# Appendix A. Scully–Lamb photon statistics with a slowly relaxing gain medium

The Scully–Lamb distribution rests on the assumption that the gain medium adjusts to the photon number before that number changes. The parameter of this assumption is the ratio $\varepsilon$ of the photon loss rate to the decay rate of the upper laser level. Above threshold, to leading order in the saturation parameter $\beta$ of (A2) and as long as the relative fluctuations (A19) are small, a finite $\varepsilon$ leaves the mean photon number unchanged and adds to the Mandel parameter a term linear in $\varepsilon$.

## A.1 Model and conventions

One cavity mode holds $n$ photons, and $N$ molecules occupy the upper laser level. Four premises define the dynamics.

1. The pump excites molecules in independent events at a constant total rate $R$.
2. Each excited molecule decays at the rate $\gamma$ without emitting into the mode.
3. Each excited molecule emits into the mode at the rate $g(n+1)$, with the same $g$ for all molecules. Emission is a rate process with no molecular coherence, and the lower level is emptied at once, so there is no absorption.
4. Each photon is lost at the rate $C$ to a reservoir at zero temperature.

The joint probability $P(N,n)$, taken as zero for a negative argument, then obeys

$$
\begin{aligned}
\dot P(N,n)={}&R\,[P(N-1,n)-P(N,n)]\\
&+\gamma\,[(N+1)P(N+1,n)-NP(N,n)]\\
&+g\,[(N+1)\,n\,P(N+1,n-1)-N(n+1)P(N,n)]\\
&+C\,[(n+1)P(N,n+1)-nP(N,n)].
\end{aligned}\tag{A1}
$$

We consider a stationary state with finite moments. Its photon distribution is $p(n)=\sum_N P(N,n)$, the variance of $n$ is $v$, and the Mandel parameter is $Q=v/\langle n\rangle-1$.

The linear gain coefficient is $A=Rg/\gamma$ and the saturation coefficient is $B=Rg^2/\gamma^2$. We use the dimensionless combinations

$$
r=\frac AC,\qquad \beta=\frac BA=\frac g\gamma,\qquad \varepsilon=\frac C\gamma,\qquad N_0=\frac Cg=\frac\varepsilon\beta .\tag{A2}
$$

Threshold is at $r=1$. The number $N_0$ is the population at which stimulated emission balances the loss, and the pump rate is $R=r\gamma N_0$. The assumption under study is the limit $\varepsilon\to0$ at fixed $A$, $B$ and $C$. Premises 1 to 4 are kept throughout.

## A.2 Where the assumption enters

Let $N^{(k)}=N(N-1)\cdots(N-k+1)$, with $N^{(0)}=1$, and define scaled factorial moments of the population at a given photon number:

$$
u_k(n)=N_0^{-k}\sum_N N^{(k)}P(N,n),\qquad u_0(n)=p(n).
$$

Multiply the stationary form of (A1) by $N^{(k)}$ and sum over $N$. The sums close on the $u_k$ through the identities $(N+1)^{(k)}-N^{(k)}=kN^{(k-1)}$ and $N\,N^{(k)}=N^{(k+1)}+kN^{(k)}$. Division by $\gamma N_0^k$ gives

$$
k\left\{[1+\beta(n+1)]\,u_k(n)-r\,u_{k-1}(n)\right\}=\varepsilon\,[J_k(n)-J_k(n-1)],\tag{A3}
$$

where

$$
J_k(n)=(n+1)\,[u_k(n+1)-u_{k+1}(n)],\qquad J_k(-1)=0 .
$$

For $k=0$ the left side of (A3) vanishes. Hence $J_0(n)=0$ for every $n$, or

$$
u_1(n)=p(n+1).\tag{A4}
$$

This is the balance between emission from $n$ to $n+1$ and loss from $n+1$ to $n$. It holds for every $\varepsilon$, so the balance of photon fluxes is independent of the assumption.

For $k=1$, replace $n$ by $n-1$ in (A3) and insert (A4). For $n\ge1$ the result is

$$
(1+\beta n)\,p(n)-r\,p(n-1)=\varepsilon\,[K(n-1)-K(n)],\tag{A5}
$$

with

$$
K(n)=-J_1(n-1)=n\,[u_2(n-1)-p(n+1)],\qquad K(0)=0 .\tag{A6}
$$

**The assumption enters when the right side of (A5) is set to zero.** By (A4), this step is equivalent to putting the mean population at a given photon number equal to

$$
\frac{N_0\,u_1(n)}{p(n)}=\frac{R}{\gamma+g(n+1)} ,
$$

which is the value the population would reach if $n$ were held fixed. The step removes $u_2$ from the problem and leaves a closed recursion, the Scully–Lamb law:

$$
p_{\rm SL}(n)=p_{\rm SL}(n-1)\,\frac{A/C}{1+nB/A},\qquad
p_{\rm SL}(n)=p_{\rm SL}(0)\,\frac{\Gamma(1+1/\beta)}{\Gamma(n+1+1/\beta)}\left(\frac r\beta\right)^{n}.\tag{A7}
$$

Below threshold and for $\beta\to0$, the ratio of successive probabilities tends to the constant $r$. The distribution is then thermal, with mean $r/(1-r)=A/(C-A)$. Above threshold, (A7) is a displaced Poisson law: it has Poisson weights of parameter $r/\beta$ in the variable $n+1/\beta$, cut off below $n=0$.

## A.3 Mean and variance for any relaxation rate

Sum (A5) over $n\ge1$. The right side telescopes to $\varepsilon K(0)=0$, and the left side is $1-p(0)+\beta\langle n\rangle-r$. Therefore

$$
\langle n\rangle=\frac{r-1+p(0)}{\beta}.\tag{A8}
$$

Next multiply (A5) by $n$ before summing. Summation by parts on the right gives

$$
\langle n\rangle+\beta\langle n^2\rangle-r\,(\langle n\rangle+1)=\varepsilon S,\qquad S=\sum_{n\ge0}K(n).
$$

Subtracting $\beta\langle n\rangle^2$ with the help of (A8) yields

$$
\beta v=r-p(0)\langle n\rangle+\varepsilon S .\tag{A9}
$$

Equations (A8) and (A9) hold for every $\varepsilon$ and $\beta$.

From here on we take $r>1$. For $n\le m$, where $m$ is the integer part of $(r-1)/(2\beta)$, each ratio $p_{\rm SL}(n)/p_{\rm SL}(n-1)$ is at least $2r/(r+1)$. Since $p_{\rm SL}(m)\le1$,

$$
p_{\rm SL}(0)\le\left(\frac{r+1}{2r}\right)^{m},
$$

which is exponentially small in $1/\beta$. When the terms in $p(0)$ are dropped, (A8) and (A9) become

$$
\langle n\rangle=n_0\equiv\frac{r-1}{\beta}=\frac{A(A-C)}{BC},\qquad Q=\frac{1+\varepsilon S}{r-1}.\tag{A10}
$$

At $\varepsilon=0$ this gives $v_{\rm SL}=r/\beta$ and $Q_{\rm SL}=C/(A-C)$. The mean in (A10) does not contain $\varepsilon$, and the change in $Q$ is carried by the single number $S$.

## A.4 The first correction

Treat the $u_k$ as power series in $\varepsilon$ at fixed $r$ and $\beta$. The right side of (A5) already has a factor $\varepsilon$, so $K$ is needed at order zero. Equation (A3) with $k=2$ and $\varepsilon=0$, together with (A4), gives

$$
u_2(n-1)=\frac{r\,p_{\rm SL}(n)}{1+\beta n}.
$$

Insert this in (A6) and use $r\,p_{\rm SL}(n)=[1+\beta(n+1)]\,p_{\rm SL}(n+1)$. Then

$$
K(n)=\frac{\beta n}{1+\beta n}\,p_{\rm SL}(n+1)+O(\varepsilon).\tag{A11}
$$

With (A11), equation (A5) becomes the corrected recursion

$$
p(n)=p(n-1)\,\frac{r}{1+\beta n}\left[1+\varepsilon\,\kappa(n)+O(\varepsilon^2)\right],\tag{A12}
$$

$$
\kappa(n)=\frac{1}{1+\beta n}\left[\frac{\beta(n-1)}{1+\beta(n-1)}-\frac{r\beta n}{(1+\beta n)\,[1+\beta(n+1)]}\right].
$$

The two terms in the bracket are non-negative and smaller than $r$, so $|\kappa|<r$. After normalisation, the first-order relative change of $p(0)$ is therefore at most $\varepsilon r\langle n\rangle$. The vacuum probability remains exponentially small at this order, and (A10) applies.

Summing (A11) gives

$$
S=\sum_{n\ge1}p_{\rm SL}(n)\left[1-\frac{1}{1+\beta(n-1)}\right]+O(\varepsilon).
$$

The sum is positive, so the first correction broadens the distribution. To evaluate it at small $\beta$, put $y=n-n_0$, so that $1+\beta(n-1)=r+\beta(y-1)$. Expand the reciprocal to second order and use $\langle y\rangle=0$ and $\langle y^2\rangle=r/\beta$. The linear and quadratic terms each add $\beta/r^2$ to its mean value $1/r$, which leaves

$$
S=\frac{r-1}{r}-\frac{2\beta}{r^2}+O(\beta^2)+O(\varepsilon).\tag{A13}
$$

The leading term of (A13), inserted in (A10), gives the corrected Mandel parameter:

$$
\boxed{\,Q=\frac{1}{r-1}+\frac{\varepsilon}{r}=\frac{C}{A-C}+\frac{C^2}{\gamma A}\,}\tag{A14}
$$

## A.5 Extension to large $\varepsilon$

The derivation of (A14) used small $\varepsilon$. To reach large $\varepsilon$ we expand instead in $\beta$, at fixed $r>1$ and fixed $\varepsilon$. This is the system-size expansion about the operating point $(N_0,n_0)$. Its premises are that $p(0)$ can be set to zero, that the relative fluctuations of $N$ and $n$ are small, and that their cumulants are of order $1/\beta$.

Put $x=N-N_0$. With $p(0)=0$, equation (A4) implies $\langle Nf(n)\rangle=N_0\langle f(n-1)\rangle$ for any function $f$. The choices $f=1$, $y$ and $y^2$ give

$$
\langle x\rangle=0,\qquad \langle xy\rangle=-N_0,\qquad \langle xy^2\rangle=N_0 .\tag{A15}
$$

In these variables the four processes of (A1) are as follows.

| Process | Jump of $(x,y)$ | Rate divided by $\gamma$ |
|---|---|---|
| Pump | $(+1,0)$ | $rN_0$ |
| Decay | $(-1,0)$ | $N_0+x$ |
| Emission | $(-1,+1)$ | $(r-1)N_0+\varepsilon+(r-1+\beta)x+\varepsilon y+\beta xy$ |
| Loss | $(0,-1)$ | $(r-1)N_0+\varepsilon y$ |

The mean of any function of $x$ and $y$ is stationary. Its change in a jump, multiplied by the rate and summed over the four processes, thus averages to zero. Write $s=\langle x^2\rangle$ and $T=\langle x^2y\rangle$. Applying the rule to $(x+y)^2$, which emission leaves unchanged, and then to $x^2$, we find with (A15)

$$
s+\varepsilon v=(r+1+\varepsilon)N_0,\qquad (r+\beta)\,s=(r+\varepsilon)N_0-\beta T .\tag{A16}
$$

The terms $\beta s$ and $\beta T$ are smaller than the others by one order in $\beta$. At leading order, therefore,

$$
s=N_0\left(1+\frac\varepsilon r\right),\qquad v=\frac r\beta+\frac{\varepsilon\,(r-1)}{r\beta}.\tag{A17}
$$

Dividing $v$ by $n_0$ reproduces (A14). At leading order in $\beta$ the series in $\varepsilon$ thus stops at its linear term, and (A14) holds for large $\varepsilon$ as well.

The next order in $\beta$ follows from $T$. Apply the stationarity rule to $x^3$ and to $x^2y$, and write $U=\langle x^3\rangle$. Fourth moments occur with a factor $\beta$, so their cumulant parts drop out at order $1/\beta$. We may then use $\langle x^3y\rangle=3s\langle xy\rangle$ and $\langle x^2y^2\rangle=sv+2\langle xy\rangle^2$. With (A15), the terms of order $1/\beta$ give

$$
\begin{aligned}
rU+\varepsilon T&=(r+2\varepsilon)\,s-\varepsilon N_0,\\
2rT-(r-1)U&=\varepsilon v-2\beta sv-2(r-1+\varepsilon)\,s-(1+2\varepsilon)N_0 .
\end{aligned}
$$

Inserting (A17) and eliminating $U$ yields

$$
T=-N_0\left[1+\frac{2\varepsilon\,(3r+\varepsilon)}{2r^2+(r-1)\varepsilon}\right].
$$

Equation (A9) and the first relation in (A16) give $\varepsilon S=1+\varepsilon-s/N_0$. Taking $s$ from the second relation, we obtain

$$
S=\frac{r-1}{r}-\frac{\beta}{r^2}\,\frac{4r^2+(r+1)\varepsilon}{2r^2+(r-1)\varepsilon}+O(\beta^2).\tag{A18}
$$

For $\varepsilon\to0$ this agrees with (A13), which was found by taking the limits in the opposite order. The last fraction in (A18) lies between $2$ and $(r+1)/(r-1)$ for every $\varepsilon$. The coefficient of $\beta$ in $S$ therefore stays bounded as the medium becomes slower.

By (A17), the premise of small relative fluctuations reads

$$
\frac{v}{n_0^2}=\frac{\beta}{r-1}\left(\frac{r}{r-1}+\frac\varepsilon r\right)\ll1,\qquad
\frac{s}{N_0^2}=\beta\left(\frac1\varepsilon+\frac1r\right)\ll1 .\tag{A19}
$$

## A.6 The time scales behind the correction

At leading order in $\beta$, the rates in the table give linear Langevin equations,

$$
\dot x=-r\gamma\,x-Cy+\xi_x,\qquad \dot y=(r-1)\gamma\,x+\xi_y .
$$

The noise obeys $\langle\xi_i(t)\xi_j(t')\rangle=D_{ij}\,\delta(t-t')$. Each $D_{ij}$ is the sum over processes of the rate at the operating point times the product of the jumps. This gives $D_{xx}=2R$, $D_{yy}=2Cn_0$ and $D_{xy}=-Cn_0$, where $R=Cn_0\,r/(r-1)$.

Define the two-sided spectrum $G(\omega)$ of $y$ so that $v=\int_{-\infty}^{\infty}G\,d\omega/2\pi$. On solving the Langevin equations by Fourier transformation, the contributions of $D_{xx}$ and $D_{xy}$ cancel, and

$$
G(\omega)=\frac{2Cn_0\,(\omega^2+r^2\gamma^2)}{(\Omega^2-\omega^2)^2+r^2\gamma^2\omega^2},\qquad \Omega^2=(r-1)\gamma C .\tag{A20}
$$

The term $r^2\gamma^2$ in the numerator integrates to $n_0r/(r-1)$, the Scully–Lamb variance. The term $\omega^2$ integrates to $n_0\varepsilon/r$, the correction in (A17).

For $\gamma\to\infty$, (A20) becomes the Lorentzian $2Cn_0/(\omega^2+\Gamma_{\rm f}^2)$. Here $\Gamma_{\rm f}=C(r-1)/r$ is the rate at which the photon number relaxes when the medium follows it without delay. At fixed photon number the population relaxes at the rate $r\gamma$. The relative correction to the variance is the ratio of these two rates:

$$
\eta\equiv\frac{v-v_{\rm SL}}{v_{\rm SL}}=\varepsilon\,\frac{r-1}{r^2}=\frac{\Gamma_{\rm f}}{r\gamma}.\tag{A21}
$$

The Scully–Lamb variance thus requires $\eta\ll1$. The derivative of $(r-1)/r^2$ is $(2-r)/r^3$, so at fixed $\varepsilon$ the relative correction is largest at twice threshold, where $\eta=\varepsilon/4$.

The eigenvalues $\mu$ of the Langevin drift satisfy $\mu^2+r\gamma\mu+\Omega^2=0$. Since $\Omega^2=\eta\,r^2\gamma^2$, they are complex for $\eta>1/4$. The photon number then returns to its mean through relaxation oscillations whose amplitude decays at the rate $r\gamma/2$. From (A20),

$$
G(0)=\frac{2n_0r^2}{(r-1)^2C},\qquad \frac{G(\Omega)}{G(0)}=\eta\,(1+\eta).\tag{A22}
$$

At fixed $A$, $B$ and $C$, the noise at zero frequency is independent of $\gamma$. For $\eta\gg1$ the added variance lies in a resonance near $\Omega$.

## A.7 Size in a model CO₂ laser at twice threshold

We represent a CO₂ laser by premises 1 to 4 with four assumed parameters:

- wavelength $\lambda$ = 10 μm;
- photon loss rate $C$ = 10⁷ s⁻¹;
- upper-level decay rate $\gamma$ = 10⁴ s⁻¹;
- emission coefficient $g$ = 10⁻⁸ s⁻¹.

All results below belong to this model. At $r$ = 2 the coefficients are $A$ = 2.0 × 10⁷ s⁻¹ and $B$ = 2.0 × 10⁻⁵ s⁻¹, with $\beta$ = 1.0 × 10⁻¹² and $\varepsilon$ = 1000. The operating point has $N_0$ = 1.0 × 10¹⁵ excited molecules and $n_0$ = 1.0 × 10¹² photons. The power leaving the mode is $(hc/\lambda)\,Cn_0$ = 0.20 W.

Since $\varepsilon$ is large, we use (A14) on the basis of Section A.5. The relative fluctuations in (A19) are $\sqrt v/n_0$ = 2.24 × 10⁻⁵ and $\sqrt s/N_0$ = 7.08 × 10⁻⁷, so both conditions are met. The vacuum state lies 4.46 × 10⁴ standard deviations below the mean, consistent with the premise on $p(0)$.

At twice threshold (A14) reduces to $Q=1+\varepsilon/2$, with the following values.

| Quantity | Scully–Lamb limit | Finite $\gamma$ |
|---|---|---|
| Mean photon number | 1.00 × 10¹² | 1.00 × 10¹² |
| Variance $v$ | 2.00 × 10¹² | 5.02 × 10¹⁴ |
| Mandel parameter $Q$ | 1 | 501 |
| Relative width $\sqrt v/n_0$ | 1.41 × 10⁻⁶ | 2.24 × 10⁻⁵ |

The correction to $Q$ is 500 times the Scully–Lamb value, and the distribution is wider by the factor $\sqrt{1+\eta}$ = 15.8. The term of order $\beta$ in (A18) lowers $Q$ by a further 7.48 × 10⁻¹⁰, a fraction 1.50 × 10⁻¹² of the correction.

The two rates in (A21) are $\Gamma_{\rm f}$ = 5.0 × 10⁶ s⁻¹ and $r\gamma$ = 2.0 × 10⁴ s⁻¹, so $\eta$ = 250. The model therefore has relaxation oscillations, with a resonance near $\Omega/2\pi$ = 50.3 kHz. By (A22), the spectral density there is 62750 times its value at zero frequency.

The frequency $\omega/2\pi$ is varied in the figure, which shows the spectrum (A20) at $r$ = 2 and fixed $A$, $B$ and $C$ for the assumed $\gamma$ ($\eta$ = 250), for two faster media ($\eta$ = 25 and 2.5) and in the Scully–Lamb limit. All four spectra have the same $G(0)$ and the same high-frequency tail. As the medium becomes slower, the Lorentzian gives way to a resonance near $\Omega$ that grows, moves to lower frequency and carries the added variance.

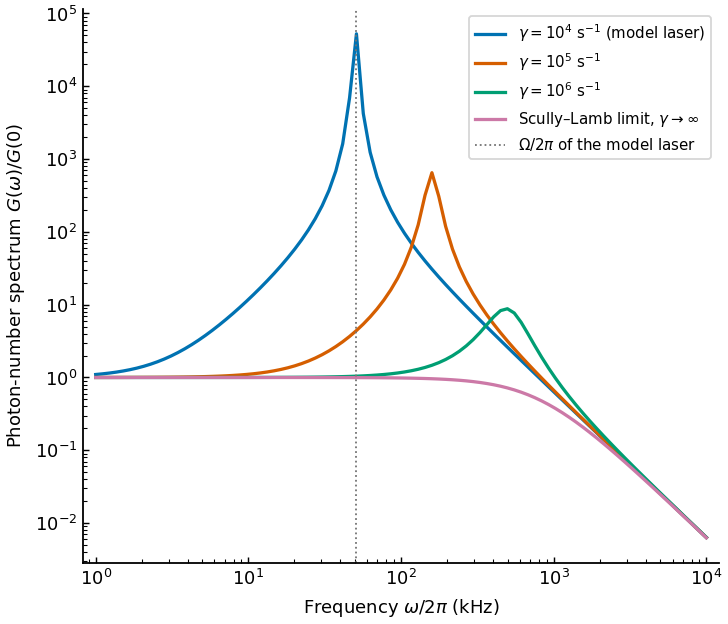

The relative correction to $Q$ is $\varepsilon(r-1)/r$. Keeping it below a fraction $\delta$ at fixed $A$, $B$ and $C$ requires $\gamma>C(r-1)/(r\delta)$. For $\delta$ = 0.1, the upper level would have to decay faster than 5.0 × 10⁷ s⁻¹, which is 5000 times the assumed rate.